\section*{Worked problem: volume fluctuations under a Berendsen barostat}

\subsection*{Statement}

A molecular dynamics run of liquid sodium uses a cubic periodic box of mean volume $V_0=100\,\mathrm{nm^3}$, a thermostat at $T=400\,\mathrm{K}$ and a Berendsen (weak-coupling) barostat with time constant $\tau=0.5\,\mathrm{ps}$. At each step of length $\Delta t=2\,\mathrm{fs}$ the barostat multiplies the box edges and all coordinates by
\begin{equation}
\mu=\left[1+\frac{\kappa\,\Delta t}{\tau}\,(P-P_0)\right]^{1/3},
\label{eq:mu}
\end{equation}
where $P$ is the instantaneous pressure and $P_0$ the target pressure. The compressibility $\kappa$ entered in the barostat is taken equal to the isothermal compressibility of the liquid.

The liquid is represented by a model with three assumed parameters: the compressibility $\kappa=0.2\,\mathrm{GPa^{-1}}$, the standard deviation $s=10\,\mathrm{MPa}$ of the pressure in this box at fixed volume, and the correlation time $t_c=0.05\,\mathrm{ps}$ of that pressure. All numerical results below belong to this model and are not measured properties of sodium. The premises are as follows.

\begin{enumerate}
\item The thermostat holds the temperature at $T$ and, at fixed volume, samples the canonical distribution with Helmholtz free energy $F(V)$. The mean pressure $\bar P(V)=-F'(V)$ satisfies $\bar P(V_0)=P_0$ and $\bar P'(V_0)=-1/(V_0\kappa)$.
\item At fixed volume the pressure noise $\xi=P-\bar P(V)$ is stationary, has zero mean and has the autocorrelation function
\begin{equation}
C(t)=\langle\xi(0)\,\xi(t)\rangle=s^2e^{-|t|/t_c}.
\label{eq:C}
\end{equation}
\item Time is treated as continuous. The equations of motion are kept to first order in the volume strain $x=(V-V_0)/V_0$ and in $\kappa\xi$, and the free energy to second order in $x$. Averages refer to the stationary state.
\item In parts (b) and (c) the moving box feels the same noise as the fixed box: $P=\bar P(V)+\xi(t)$, with $\xi$ unaffected by the motion.
\end{enumerate}

\noindent The tasks are these.

\begin{itemize}
\item[(a)] Find the variance of the volume in the isothermal--isobaric ($NPT$) ensemble.
\item[(b)] Derive and evaluate the variance that the barostat produces.
\item[(c)] Express the ratio of the two variances through the Green--Kubo bulk viscosity and find its form for $\tau\gg t_c$. What compressibility would be inferred from the volume fluctuations of the run?
\item[(d)] Replace premise 4 by a pressure that includes the viscous response to the motion of the box. Compare the results for $\tau=0.1$, $0.5$ and $5\,\mathrm{ps}$, and decide whether any $\tau$ gives the $NPT$ variance.
\item[(e)] Find the random volume increment per step that restores the $NPT$ variance in the model of part (d).
\end{itemize}

\subsection*{Solution}

We measure pressures in MPa, volumes in $\mathrm{nm^3}$ and times in ps, with $1\,\mathrm{GPa}=10^3\,\mathrm{MPa}$. An energy is then a pressure times a volume, and $k_BT=5.52\,\mathrm{MPa\,nm^3}$.

\subsubsection*{(a) The ensemble value}

In the $NPT$ ensemble the volume has a probability density proportional to $\exp[-(F(V)+P_0V)/k_BT]$. By premise 1 the first derivative of $F+P_0V$ vanishes at $V_0$ and the second derivative is $1/(V_0\kappa)$. To second order the density is therefore a Gaussian,
\begin{equation}
p(V)\propto\exp\left[-\frac{(V-V_0)^2}{2k_BT\,V_0\kappa}\right],
\qquad
\mathrm{var}_{NPT}(V)=k_BT\,V_0\kappa .
\label{eq:npt}
\end{equation}
With the data,
\begin{equation}
\begin{aligned}
\mathrm{var}_{NPT}(V)&=(5.52\,\mathrm{MPa\,nm^3})(100\,\mathrm{nm^3})(0.2\,\mathrm{GPa^{-1}})\\
&=0.110\,\mathrm{nm^6}.
\end{aligned}
\end{equation}
The standard deviation of the volume is $0.332\,\mathrm{nm^3}$. We write the corresponding variance of the strain as
\begin{equation}
\sigma^2=\frac{k_BT\kappa}{V_0},
\label{eq:sigma}
\end{equation}
which gives $\sigma=0.332\,\%$. The scale of the noise term is $\kappa s=0.200\,\%$, so both expansion parameters of premise 3 are below one per cent.

\subsubsection*{(b) The variance under weak coupling}

One step of Eq.~\eqref{eq:mu} multiplies the volume by $\mu^3$ and so changes it by $V\kappa\,\Delta t\,(P-P_0)/\tau$. In continuous time,
\begin{equation}
\frac{dV}{dt}=\frac{V\kappa}{\tau}\,(P-P_0).
\label{eq:ber}
\end{equation}
A pressure above the target expands the box. Premises 1 and 4 give $P-P_0=-x/\kappa+\xi$ to first order. We insert this in Eq.~\eqref{eq:ber} and replace the prefactor $V$ by $V_0$, since the difference contributes at second order. With a dot for the time derivative,
\begin{equation}
\tau\dot x=-x+\kappa\,\xi(t).
\label{eq:lin}
\end{equation}
An initial strain decays as $e^{-t/\tau}$, and the stationary solution is a weighted average of the past noise:
\begin{equation}
x(t)=\frac{\kappa}{\tau}\int_0^\infty e^{-u/\tau}\,\xi(t-u)\,du .
\label{eq:sol}
\end{equation}
Because $\xi$ has zero mean, $\langle x\rangle=0$ and the mean volume is $V_0$ for every $\tau$. Squaring Eq.~\eqref{eq:sol} and averaging gives
\begin{equation}
\langle x^2\rangle=\frac{\kappa^2}{\tau^2}\int_0^\infty\!du_1\int_0^\infty\!du_2\;e^{-(u_1+u_2)/\tau}\,C(u_2-u_1).
\end{equation}
The integrand is symmetric in $u_1$ and $u_2$, so we take twice the region $u_2>u_1$ and substitute $u=u_2-u_1$. The integral over $u_1$ of $e^{-2u_1/\tau}$ is $\tau/2$, which leaves
\begin{equation}
\langle x^2\rangle=\frac{\kappa^2}{\tau}\int_0^\infty e^{-u/\tau}\,C(u)\,du .
\label{eq:general}
\end{equation}
For the correlation function of Eq.~\eqref{eq:C} the remaining integral is $s^2\tau t_c/(\tau+t_c)$. Multiplying by $V_0^2$ converts strain to volume:
\begin{equation}
\boxed{\;\mathrm{var}(V)=(V_0\kappa)^2s^2\,\frac{t_c}{t_c+\tau}\;}
\label{eq:var}
\end{equation}
Here $V_0\kappa s$ is the volume change that a steady excess pressure $s$ would produce. The factor $t_c/(t_c+\tau)$ is the reduction in variance that comes from averaging the noise over the time $\tau$ in Eq.~\eqref{eq:sol}. With the data, $V_0\kappa s=0.200\,\mathrm{nm^3}$ and
\begin{equation}
\mathrm{var}(V)=(0.200\,\mathrm{nm^3})^2\times\frac{0.05\,\mathrm{ps}}{0.550\,\mathrm{ps}}=0.00364\,\mathrm{nm^6}.
\end{equation}
The standard deviation is $0.0603\,\mathrm{nm^3}$, against $0.332\,\mathrm{nm^3}$ in the ensemble.

\subsubsection*{(c) The ratio and the bulk viscosity}

We define the bulk viscosity $\zeta$ of this isothermal model by the Green--Kubo integral of the pressure noise, taken with the thermostatted dynamics at fixed volume:
\begin{equation}
\zeta=\frac{V_0}{k_BT}\int_0^\infty C(t)\,dt=\frac{V_0s^2t_c}{k_BT}.
\label{eq:gk}
\end{equation}
Its value is
\begin{equation}
\begin{aligned}
\zeta&=\frac{(100\,\mathrm{nm^3})(10\,\mathrm{MPa})^2(0.05\,\mathrm{ps})}{5.52\,\mathrm{MPa\,nm^3}}\\
&=90.5\,\mathrm{MPa\,ps}=0.0905\,\mathrm{mPa\,s}.
\end{aligned}
\end{equation}
A compressibility times a viscosity is a time, here $\tau_v=\kappa\zeta=0.0181\,\mathrm{ps}$. Dividing Eq.~\eqref{eq:var} by the variance in Eq.~\eqref{eq:npt} and using Eq.~\eqref{eq:gk}, we obtain
\begin{equation}
R=\frac{\mathrm{var}(V)}{\mathrm{var}_{NPT}(V)}=\frac{\kappa\zeta}{\tau+t_c},
\qquad
R\simeq\frac{\kappa\zeta}{\tau}\quad(\tau\gg t_c).
\label{eq:R}
\end{equation}
The limiting form does not depend on the exponential shape of $C$. For any absolutely integrable $C$, the integral in Eq.~\eqref{eq:general} tends to the Green--Kubo integral as $\tau\to\infty$, so that $\tau R\to\kappa\zeta$.

For the run in question,
\begin{equation}
R=\frac{0.0181\,\mathrm{ps}}{0.550\,\mathrm{ps}}=0.0329.
\end{equation}
The variance is too small by a factor of $30.4$ and the standard deviation by a factor of $5.51$. The limiting form gives $\kappa\zeta/\tau=0.0362$, which exceeds $R$ by the fraction $t_c/\tau=10\,\%$.

Solving the fluctuation formula of Eq.~\eqref{eq:npt} for the compressibility and inserting the variance of the run yields the apparent value
\begin{equation}
\kappa_{\mathrm{app}}=\frac{\mathrm{var}(V)}{k_BT\,V_0}=R\kappa=0.00658\,\mathrm{GPa^{-1}},
\end{equation}
whereas the model liquid has $\kappa=0.2\,\mathrm{GPa^{-1}}$. This discrepancy belongs to the stationary distribution, so a longer run does not remove it. If $s^2\propto1/V_0$ at fixed $t_c$ and $\kappa$, then $\zeta$ and $R$ are independent of $V_0$, and a larger box does not remove it either.

\subsubsection*{(d) Including the viscous response}

In place of premise 4, let the pressure respond linearly to the past strain rate, with the memory kernel $V_0C(u)/k_BT$ that the fluctuation--dissipation theorem assigns to small departures from canonical equilibrium:
\begin{equation}
P-P_0=-\frac{x}{\kappa}+\Pi,
\qquad
\Pi(t)=\xi(t)-\frac{\zeta}{t_c}\int_0^\infty e^{-u/t_c}\,\dot x(t-u)\,du .
\label{eq:memory}
\end{equation}
For a constant strain rate the last term is $-\zeta\dot x$, the viscous pressure that opposes the motion.

The variance of a linear response depends on the noise through its autocorrelation function alone. We may therefore generate $\xi$ from a white noise $\eta$ by $t_c\dot\xi=-\xi+\eta$, with $\langle\eta(t)\eta(t')\rangle=2s^2t_c\,\delta(t-t')$, which reproduces Eq.~\eqref{eq:C}. Put $y=\kappa\Pi$. The barostat equation and the time derivative of $\Pi$ in Eq.~\eqref{eq:memory} then give
\begin{equation}
\tau\dot x=-x+y,
\qquad
t_c\,\dot y=-y-\tau_v\dot x+\kappa\eta .
\label{eq:pair}
\end{equation}
Substituting $y=\tau\dot x+x$ from the first equation into the second, we find
\begin{equation}
A\ddot x+B\dot x+x=\kappa\eta,
\qquad
A=\tau t_c,\quad B=\tau+t_c+\tau_v .
\label{eq:osc}
\end{equation}

To solve this, consider a general $z$ that obeys $A\ddot z+B\dot z+z=f$, with $A,B>0$ and $\langle f(t)f(t')\rangle=2D\,\delta(t-t')$. Three averages are constant in the stationary state. Constancy of $\langle z^2\rangle$ gives $\langle z\dot z\rangle=0$. Constancy of $\langle z\dot z\rangle$ gives $A\langle\dot z^2\rangle=\langle z^2\rangle$, because $z$ is uncorrelated with the noise at the same instant. Finally, the mean of $(A\dot z^2+z^2)/2$ falls through damping at the rate $B\langle\dot z^2\rangle$. In a time $dt$ the noise gives $\dot z$ an increment of variance $2D\,dt/A^2$, which raises the same mean at the rate $D/A$. Equating the two rates gives
\begin{equation}
\langle\dot z^2\rangle=\frac{D}{AB},
\qquad
\langle z^2\rangle=\frac{D}{B},
\qquad
\langle z\dot z\rangle=0 .
\label{eq:moments}
\end{equation}

In Eq.~\eqref{eq:osc} the noise strength is $D=\kappa^2s^2t_c$, which equals $\sigma^2\tau_v$ by Eqs.~\eqref{eq:sigma} and \eqref{eq:gk}. The ratio to the ensemble variance becomes
\begin{equation}
R_v=\frac{\langle x^2\rangle}{\sigma^2}=\frac{\kappa\zeta}{\tau+t_c+\kappa\zeta}
=\frac{0.0181\,\mathrm{ps}}{0.568\,\mathrm{ps}}=0.0319.
\label{eq:Rv}
\end{equation}
The result of part (c) exceeds this by the fraction $\kappa\zeta/(\tau+t_c)=3.29\,\%$. Equation~\eqref{eq:Rv} thus reduces to Eq.~\eqref{eq:R} when $\kappa\zeta\ll\tau+t_c$, and to $\kappa\zeta/\tau$ when $\tau$ is much larger than both $t_c$ and $\kappa\zeta$. For the three coupling times the ratios, in per cent, are:

\begin{center}
\begin{tabular}{cccc}
\hline
$\tau$ (ps) & $\kappa\zeta/\tau$ (\%) & $R$ (\%) & $R_v$ (\%)\\
\hline
$0.1$ & $18.1$ & $12.1$ & $10.8$\\
$0.5$ & $3.62$ & $3.29$ & $3.19$\\
$5$ & $0.362$ & $0.359$ & $0.357$\\
\hline
\end{tabular}
\end{center}

The ratio $R_v$ decreases monotonically with $\tau$. Its upper bound, approached as $\tau\to0$, is $\kappa\zeta/(t_c+\kappa\zeta)=0.266$. Since this bound is below one for any $t_c>0$, no choice of $\tau$ gives the $NPT$ variance in this model.

Compared with the limiting form $\kappa\zeta/\tau$, the ratios $R$ and $R_v$ are nearly the same at long coupling times but level off below the $NPT$ value at short ones, as the plot against $\tau$ at fixed $t_c=0.05\,\mathrm{ps}$ and $\kappa\zeta=0.0181\,\mathrm{ps}$ shows. As $\tau\to0$, $R$ tends to $\kappa\zeta/t_c=0.362$, and the viscous response lowers this plateau to $0.266$ for $R_v$. Only the limiting form reaches one, and it does so at $\tau=\kappa\zeta$, where its condition $\tau\gg t_c$ fails.

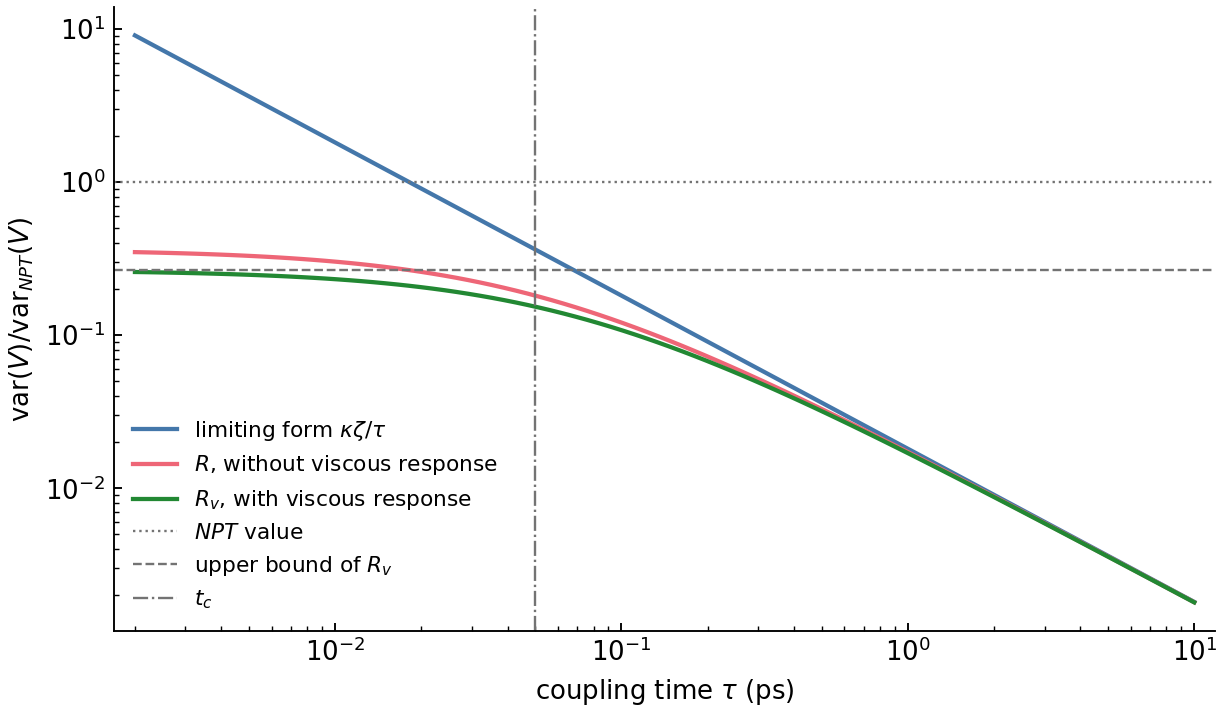

\subsubsection*{(e) Restoring the fluctuations}

Add to the barostat a white noise $w$, independent of $\eta$, so that the first of Eqs.~\eqref{eq:pair} becomes
\begin{equation}
\tau\dot x=-x+y+w,
\qquad
\langle w(t)w(t')\rangle=2D_w\,\delta(t-t').
\label{eq:noisy}
\end{equation}
Eliminating $y=\tau\dot x+x-w$ as before gives
\begin{equation}
A\ddot x+B\dot x+x=\kappa\eta+w+t_c\dot w .
\end{equation}
By linearity the new noise contributes $z+t_c\dot z$ to $x$, where $z$ is the response to $f=w$. By Eq.~\eqref{eq:moments} this contribution has the variance $(D_w/B)(1+t_c^2/A)$, in which $t_c^2/A=t_c/\tau$. The variances from independent noises add:
\begin{equation}
\langle x^2\rangle=\frac{\sigma^2\tau_v+(D_w/\tau)(\tau+t_c)}{\tau+t_c+\tau_v}.
\label{eq:total}
\end{equation}
This equals $\sigma^2$ when $D_w=\sigma^2\tau$, a condition that contains neither $s$ nor $t_c$.

Over one step, the noise in Eq.~\eqref{eq:noisy} changes $x$ by $\tau^{-1}\int w\,dt$, which has the variance $2D_w\Delta t/\tau^2=2\sigma^2\Delta t/\tau$. The required random volume increment therefore has zero mean and the standard deviation
\begin{equation}
\begin{aligned}
\delta V_{\mathrm{step}}&=\sqrt{\frac{2k_BT\,V_0\kappa\,\Delta t}{\tau}}\\
&=\sqrt{\frac{2\,(0.110\,\mathrm{nm^6})(0.002\,\mathrm{ps})}{0.5\,\mathrm{ps}}}
=0.0297\,\mathrm{nm^3}.
\end{aligned}
\end{equation}
With this increment, Eq.~\eqref{eq:total} divides the ensemble variance of $0.110\,\mathrm{nm^6}$ into two shares. The pressure noise of the model liquid supplies $3.2\,\%$, which is all that the Berendsen barostat of part (d) produces, and the added noise supplies the remaining $96.8\,\%$.